# How is the lumped-parameter equation for dose to size derived?

## Question

For a trench in a positive photoresist I have this relation between the exposure dose $E$ and the position $x$ of the trench edge:

$$\left(\frac{E(x)}{E(0)}\right)^{g}=1+\frac{1}{D_{\rm eff}}\int_0^x\left(\frac{I(s)}{I(0)}\right)^{-g}ds,\qquad D_{\rm eff}=\frac{1-e^{-\alpha gD}}{\alpha g}.$$

Here $I$ is the aerial image, $g$ the exponent of the development rate, $\alpha$ the absorption coefficient and $D$ the film thickness. Which premises lead to it? Why do the development time and the rate constant not appear? Absorption slows development, so why is $D_{\rm eff}$ smaller than $D$ rather than larger? And how do I get a dose from it for a trench printed at 193 nm with a cosine image?

## Answer

The equation is a balance of times. The developer needs one time to get down through the film at the trench centre and another to move sideways to the edge, and the two add up to the development time. Writing this balance once for an edge at $x$ and once for an edge at $0$, and dividing, gives your formula.

### 1. Premises and conventions

**Geometry.** A positive-tone film of thickness $D$ lies on an insoluble substrate. The depth $z$ runs from $0$ at the top to $D$ at the substrate. The trenches are long, parallel and repeated with pitch $p$, and $x$ is measured from the centre of one of them. The trench width is taken at the substrate, so an edge at $x$ means a width $w=2x$. The dose to size $E(x)$ is the exposure dose that puts the edge at $x$.

**Premise 1: the image.** The aerial image $I(x)$ is a dimensionless relative intensity. It is smooth, positive, even and of period $p$, and it does not increase on $0\le x\le p/2$. Its maximum is therefore $I(0)$.

**Premise 2: absorption.** The image has the same lateral shape at every depth and is attenuated by the Beer–Lambert law. The coefficient $\alpha$, taken per unit depth, does not change during exposure, and no light returns from the substrate. The local dose is

$$H(x,z)=E\,I(x)\,e^{-\alpha z}.\tag{1}$$

Thus $E$ is the dose just inside the top surface at a place where $I=1$.

**Premise 3: the rate law.** The resist dissolves at a speed that is a power of the local dose,

$$R(x,z)=R_*\left(\frac{H(x,z)}{E_*}\right)^{g}=R_*\left(\frac{E\,I(x)}{E_*}\right)^{g}e^{-\alpha gz},\qquad g>0.\tag{2}$$

$R_*$ is the rate at a reference dose $E_*$, and $g=d\ln R/d\ln H$ is constant. The rate at a point is fixed by the dose at that point and does not change during development.

**Premise 4: the path.** The developer reaches the point $(x,D)$ along two straight legs. The first goes down the trench centre from $(0,0)$ to $(0,D)$. The second runs along the bottom of the film from $(0,D)$ to $(x,D)$. On each leg the front advances at the local rate $R$.

**Premise 5: the development time.** Development starts at the top surface at time zero and lasts a time $t_d$, the same for every dose. The edge is the point reached at $t_d$.

### 2. The time along a path

A front moving at speed $R$ covers a length $d\ell$ in the time $d\ell/R$. Since $R$ does not depend on time, the time for a whole path is

$$t=\int_{\rm path}\frac{d\ell}{R(x,z)}.\tag{3}$$

The two legs meet at $(0,D)$, so the rate there serves as a common reference for both. Call it $R_b$:

$$R_b(E)=R(0,D)=R_*\left(\frac{E\,I(0)}{E_*}\right)^{g}e^{-\alpha gD}.\tag{4}$$

Dividing (2) by (4) removes $E$, $R_*$ and $E_*$, and the inverse rate becomes

$$\frac{1}{R(x,z)}=\frac{f(x)\,e^{-\alpha g(D-z)}}{R_b(E)},\qquad f(x)\equiv\left(\frac{I(x)}{I(0)}\right)^{-g}.\tag{5}$$

By premise 1, $f(0)=1$ and $f(x)\ge1$. Equation (5) is a product of a function of $x$, a function of $z$ and a function of $E$. The dose therefore comes out of the integral (3), and the time along any fixed path is proportional to $E^{-g}$.

### 3. The vertical leg

On the first leg $x=0$, $f=1$ and $d\ell=dz$. The time to reach the substrate is

$$t_v=\frac{1}{R_b}\int_0^D e^{-\alpha g(D-z)}\,dz.$$

Substitute the height above the substrate, $\zeta=D-z$:

$$\int_0^D e^{-\alpha g(D-z)}\,dz=\int_0^D e^{-\alpha g\zeta}\,d\zeta=\frac{1-e^{-\alpha gD}}{\alpha g}\equiv D_{\rm eff}.\tag{6}$$

Hence

$$t_v=\frac{D_{\rm eff}}{R_b(E)}.\tag{7}$$

This gives the meaning of the effective thickness. It is the thickness of a film that dissolves everywhere at the bottom rate $R_b$ and takes as long to clear as the absorbing film does.

### 4. The lateral leg

On the second leg $z=D$, so the exponential in (5) equals 1. With $s$ as the running lateral coordinate, $d\ell=ds$ and

$$t_h=\frac{L(x)}{R_b(E)},\qquad L(x)\equiv\int_0^x f(s)\,ds=\int_0^x\left(\frac{I(s)}{I(0)}\right)^{-g}ds.\tag{8}$$

$L(x)$ is an effective lateral distance. Each element $ds$ is weighted by the factor by which the resist there dissolves more slowly than at the foot of the centre. Since $f\ge1$, we have $L(x)\ge x$.

### 5. The balance of times

By premise 5 the edge lies at $x$ when $t_v+t_h=t_d$. Insert (7) and (8) and multiply by $R_b$:

$$R_b\big(E(x)\big)\,t_d=D_{\rm eff}+L(x).\tag{9}$$

For $x=0$ the lateral leg has no length and $L=0$. The corresponding dose $E(0)$ is the one that just clears the centre at the end of development:

$$R_b\big(E(0)\big)\,t_d=D_{\rm eff}.\tag{10}$$

Now divide (9) by (10). On the left $t_d$ cancels, and by (4) the ratio of the two rates is $[E(x)/E(0)]^g$. The result is

$$\boxed{\;\left(\frac{E(x)}{E(0)}\right)^{g}=1+\frac{1}{D_{\rm eff}}\int_0^x\left(\frac{I(s)}{I(0)}\right)^{-g}ds\;}\tag{11}$$

This is the lumped-parameter equation. It holds under premises 1 to 5 for $0\le x\le p/2$.

The rate constant and the development time have gone into $E(0)$. To see this, insert (4) into (10), use $e^{\alpha gD}D_{\rm eff}=(e^{\alpha gD}-1)/(\alpha g)$ and solve for the dose:

$$E(0)=\frac{E_c}{I(0)},\qquad E_c\equiv E_*\left[\frac{e^{\alpha gD}-1}{\alpha g\,R_*t_d}\right]^{1/g}.\tag{12}$$

$E_c$ is the dose to clear under uniform illumination with $I=1$. A change of $R_*t_d$ multiplies every $E(x)$ by the same factor and leaves the ratio (11) unchanged. For a given image, the six quantities $R_*$, $E_*$, $t_d$, $\alpha$, $D$ and $g$ thus act through three lumped ones: $E_c$ sets the scale of the dose, and $g$ and $D_{\rm eff}$ set the shape of the curve.

Because $f>0$, the right side of (11) increases strictly with $x$. Each dose between $E(0)$ and $E(p/2)$ therefore gives one definite width. Below $E(0)$ the trench does not reach the substrate, and at $E(p/2)$ neighbouring trenches meet.

Equations (7), (9) and (11) also give the share of the development time spent on the way down:

$$\frac{t_v}{t_d}=\frac{D_{\rm eff}}{D_{\rm eff}+L(x)}=\left(\frac{E(0)}{E(x)}\right)^{g}.\tag{13}$$

### 6. Why the effective thickness is smaller than the film

The integrand of (6) is at most 1, so $D_{\rm eff}\le D$. For a lower bound put $y=\alpha gD$. The inequality $e^y\ge1+y$ gives $1-e^{-y}\ge y/(1+y)$, and so

$$\frac{D}{1+\alpha gD}\le D_{\rm eff}\le D.\tag{14}$$

Both bounds tend to $D$ as $\alpha\to0$, so a transparent film has $D_{\rm eff}=D$.

The reason for $D_{\rm eff}<D$ in an absorbing film is the choice of reference. $R_b$ is the rate at the darkest point of the vertical leg, and all the resist above that point dissolves faster. The slowing that you expect appears in $E_c$. The bracket in (12) equals $\int_0^De^{\alpha gz}dz/(R_*t_d)$, which increases with $\alpha$. Absorption therefore raises $E(0)$. It also lowers $D_{\rm eff}$, by (6), and so raises the ratio $E(x)/E(0)$ for $x>0$.

The same length fixes the slope of the contrast curve, which is the remaining thickness plotted against the logarithm of a uniform dose. For $I=1$ and $E\le E_c$, the front descends to a depth $h$ in the time $t_d$. Equations (2) and (3) give

$$\frac{e^{\alpha gh}-1}{\alpha g}=R_*t_d\left(\frac{E}{E_*}\right)^{g}.$$

Take the logarithm of both sides and differentiate:

$$\frac{\alpha g}{1-e^{-\alpha gh}}\,dh=g\,d\ln E.$$

At $h=D$ this reads $dh/d\ln E=gD_{\rm eff}$. Define the contrast $\gamma$ as the magnitude of the slope of the remaining fraction $1-h/D$ against the natural logarithm of the dose, as $E$ approaches $E_c$ from below. Then

$$\gamma=g\,\frac{D_{\rm eff}}{D}.\tag{15}$$

The contrast equals the rate exponent in a transparent film and is smaller in an absorbing one. The exponent in (11) is $g$.

### 7. How the width responds to the dose

Take the logarithm of (11) in the form $g\ln[E(x)/E(0)]=\ln(1+L/D_{\rm eff})$. Differentiating with $dL/dx=f$ gives

$$\frac{d\ln E}{dx}=\frac{f(x)}{g\,[D_{\rm eff}+L(x)]}.\tag{16}$$

By (5) the rate at the edge is $R(x,D)=R_b/f(x)$, and by (9) $D_{\rm eff}+L=R_bt_d$. With $w=2x$, equation (16) becomes

$$\frac{dw}{d\ln E}=2g\,t_d\,R(x,D).\tag{17}$$

At fixed $g$ and $t_d$, the sensitivity of the width to the dose is proportional to the speed that the edge has when development stops.

Next compare (16) with the log-slope of the image, $\sigma(x)=-d\ln I/dx$. The definition of $f$ gives $df/dx=g\sigma f$. If $\sigma$ does not decrease between $0$ and $x$, then

$$f(x)-1=\int_0^x g\,\sigma(s)f(s)\,ds\le g\,\sigma(x)L(x).$$

If in addition $1\le g\sigma(x)D_{\rm eff}$, adding the two inequalities gives $f\le g\sigma\,(D_{\rm eff}+L)$. By (16) this means $d\ln E/dx\le\sigma$. Define the normalised image log-slope as ${\rm NILS}=w\sigma$. Under these two conditions,

$$S\equiv\frac{d\ln E}{d\ln w}=\frac{x\,f(x)}{g\,[D_{\rm eff}+L(x)]}\le\frac{\rm NILS}{2}.\tag{18}$$

$S$ is the fractional change of dose per fractional change of width, so a larger $S$ means a wider range of doses for a given width tolerance.

### 8. The limit of a large exponent

Since $f$ does not decrease, $L(x)\le xf(x)$. For any $\delta$ with $0<\delta<x$, keeping just the last stretch of the integral gives $L(x)\ge\delta f(x-\delta)$. Insert these bounds in (11), use $1\le f(x)$ for the upper one and take the $g$-th root:

$$\left(\frac{\delta}{D_{\rm eff}}\right)^{1/g}\frac{I(0)}{I(x-\delta)}\le\frac{E(x)}{E(0)}\le\left(1+\frac{x}{D_{\rm eff}}\right)^{1/g}\frac{I(0)}{I(x)}.$$

By (14), $1/D_{\rm eff}$ is at least $1/D$ and grows at most linearly with $g$. Both prefactors therefore tend to 1 as $g\to\infty$. Letting $\delta\to0$ afterwards gives

$$\lim_{g\to\infty}\frac{E(x)}{E(0)}=\frac{I(0)}{I(x)}.\tag{19}$$

This is the threshold rule $E\,I(x)=E_c$: the edge lies where the incident dose equals the dose to clear. Differentiating that rule gives $S={\rm NILS}/2$, the bound in (18). At finite $g$, comparison of $1+L/D_{\rm eff}$ with $f$ shows that (11) lies below the threshold dose when $L<D_{\rm eff}(f-1)$ and above it when $L>D_{\rm eff}(f-1)$.

### 9. What the choice of path implies

Suppose premise 4 is replaced by the rule that the whole front moves along its normal at the speed $R$. By Huygens' construction, the arrival time at a point is then the least value of (3) over all paths that lead there from the top surface. The two-leg path is one of these, so its time is not less than the least time. Both times scale as $E^{-g}$. Equation (11) with (12) is therefore an upper bound on the dose to size of the freely moving front.

At $x=0$ the two doses coincide. Every path to $(0,D)$ crosses each depth, with $d\ell\ge|dz|$ and $R(x,z)\le R(0,z)$, so none is faster than the vertical leg.

### 10. Numerical illustration: a trench with a cosine image

**The image.** Let two coherent plane waves of wavelength $\lambda$ = 193 nm fall on the film from air at the angles $\pm\theta$, both polarised along the trench. Let their relative intensities just inside the film be $I_1$ and $I_2$. Their lateral wave numbers are $\pm(2\pi/\lambda)\sin\theta$, and they share the same dependence on depth, as premise 2 requires. They interfere to give

$$I(x)=\bar I\,(1+m\cos\varphi),\qquad \varphi=\frac{2\pi x}{p},\qquad p=\frac{\lambda}{2\sin\theta},$$

with $\bar I=I_1+I_2$ and $m=2\sqrt{I_1I_2}/\bar I$. For unequal intensities $m<1$, and premise 1 is met.

**The integral.** Equation (8) becomes

$$L(x)=\frac{p}{2\pi}\int_0^{\varphi}\left(\frac{1+m}{1+m\cos\varphi'}\right)^{g}d\varphi'.$$

Introduce an angle $u$ between $0$ and $\pi$ by $\cos u=(m+\cos\varphi')/(1+m\cos\varphi')$. Rearranging and differentiating this definition give

$$1+m\cos\varphi'=\frac{1-m^2}{1-m\cos u},\qquad d\varphi'=\frac{\sqrt{1-m^2}}{1-m\cos u}\,du.$$

Since $(1+m)/(1-m^2)=1/(1-m)$, it follows that

$$L(x)=\frac{p}{2\pi}\,\frac{\sqrt{1-m^2}}{(1-m)^g}\,J,\qquad J=\int_0^U(1-m\cos u)^{g-1}du,\tag{20}$$

where $\cos U=(m+\cos\varphi)/(1+m\cos\varphi)$. Take a model resist with an assumed exponent $g$ = 5. Expanding the fourth power and integrating each power of $\cos u$ gives

$$\begin{aligned}J={}&\left(1+3m^2+\tfrac38m^4\right)U-4m(1+m^2)\sin U+\left(3m^2+\tfrac38m^4\right)\sin U\cos U\\&+\tfrac43m^3\sin^3U+\tfrac14m^4\sin U\cos^3U.\end{aligned}\tag{21}$$

**The parameters.** The target is a trench of width 80 nm at a pitch of 160 nm, which requires $\sin\theta$ = 0.603. The remaining parameters are assumed, so the results are those of the model:

- wave intensities $I_1$ = 0.4 and $I_2$ = 0.1;
- thickness $D$ = 100 nm and absorption coefficient $\alpha$ = 0.002 nm⁻¹;
- rate $R_*$ = 10 nm/s at the dose $E_*$ = 20 mJ/cm²;
- development time $t_d$ = 30 s.

The image then has $\bar I$ = 0.50, $m$ = 0.80 and $I(0)$ = 0.90. Equation (6) gives $D_{\rm eff}$ = 63.2 nm, and (15) gives the contrast $\gamma$ = 3.16. From (12), $E_c$ = 17.9 mJ/cm² and $E(0)$ = 19.9 mJ/cm².

**The dose to size.** Equations (20), (21), (11) and (13) give these values:

| Width $w$ (nm) | $L$ (nm) | $E(x)/E(0)$ | $E(x)$ (mJ/cm²) | $t_v/t_d$ |
|---|---|---|---|---|
| 0 | 0 | 1 | 19.9 | 1 |
| 40 | 25.8 | 1.07 | 21.3 | 0.710 |
| 60 | 57.4 | 1.14 | 22.6 | 0.524 |
| 80 | 158 | 1.28 | 25.5 | 0.286 |
| 100 | 676 | 1.64 | 32.5 | 0.0856 |

The target width is half the pitch, so its edge has $\varphi=\pi/2$, $\cos U=m$ and $f=(1+m)^g$ = 18.9. At the corresponding dose the rate at the foot of the centre is $R_b$ = 7.37 nm/s. The vertical leg takes 8.58 s and the lateral leg takes 21.4 s, which add up to $t_d$. Here $L<D_{\rm eff}(f-1)$, so the dose lies below the threshold value $E_c/I(x)$ = 35.8 mJ/cm².

The gap between the dose to size and the threshold rule opens quickly as the trench widens. The plot shows $E(x)/E(0)$ from (11) against the width for $g$ = 5 and $g$ = 20, with $p$ = 160 nm, $m$ = 0.80, $D$ = 100 nm and $\alpha$ = 0.002 nm⁻¹ held fixed, together with the limit (19). At the target width the ratio is 1.28 for $g$ = 5 against 1.80 in the limit, and the larger exponent closes only part of this gap.

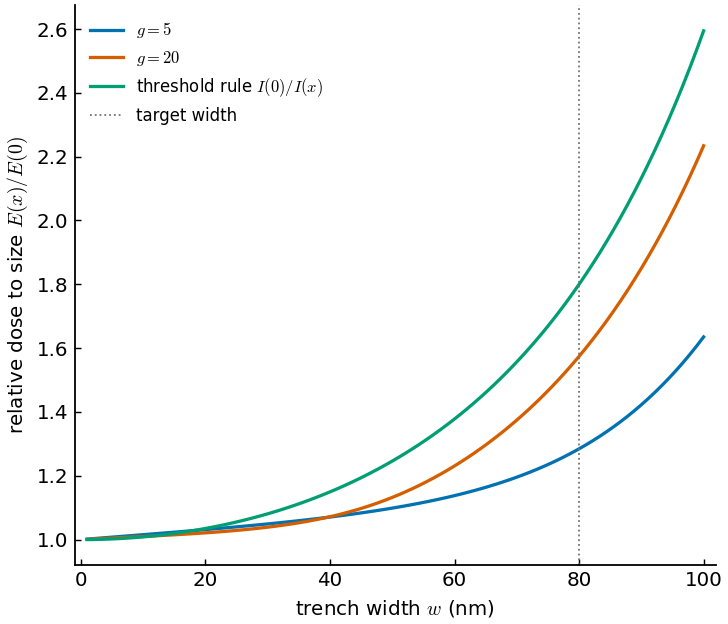

**The dose latitude.** When development stops, the edge is moving at 0.390 nm/s. By (17) the width changes by 1.17 nm for each percent of dose, to first order. The log-slope of the image and its derivative are

$$\sigma=\frac{2\pi}{p}\,\frac{m\sin\varphi}{1+m\cos\varphi},\qquad \frac{d\sigma}{d\varphi}=\frac{2\pi}{p}\,\frac{m\,(m+\cos\varphi)}{(1+m\cos\varphi)^2}.$$

The derivative is positive up to $\varphi=\pi/2$, and at the edge $g\sigma D_{\rm eff}$ = 9.93 exceeds 1. Both conditions of (18) are met, and $S$ = 0.684 lies below ${\rm NILS}/2$ = 1.26.

For a width tolerance of ±10 %, equation (11) gives 24.1 mJ/cm² at 72 nm and 27.6 mJ/cm² at 88 nm. The model trench therefore prints at its target width of 80 nm with a dose of **25.5 mJ/cm²**, and it stays within tolerance over a total range of 14.0 % of that dose.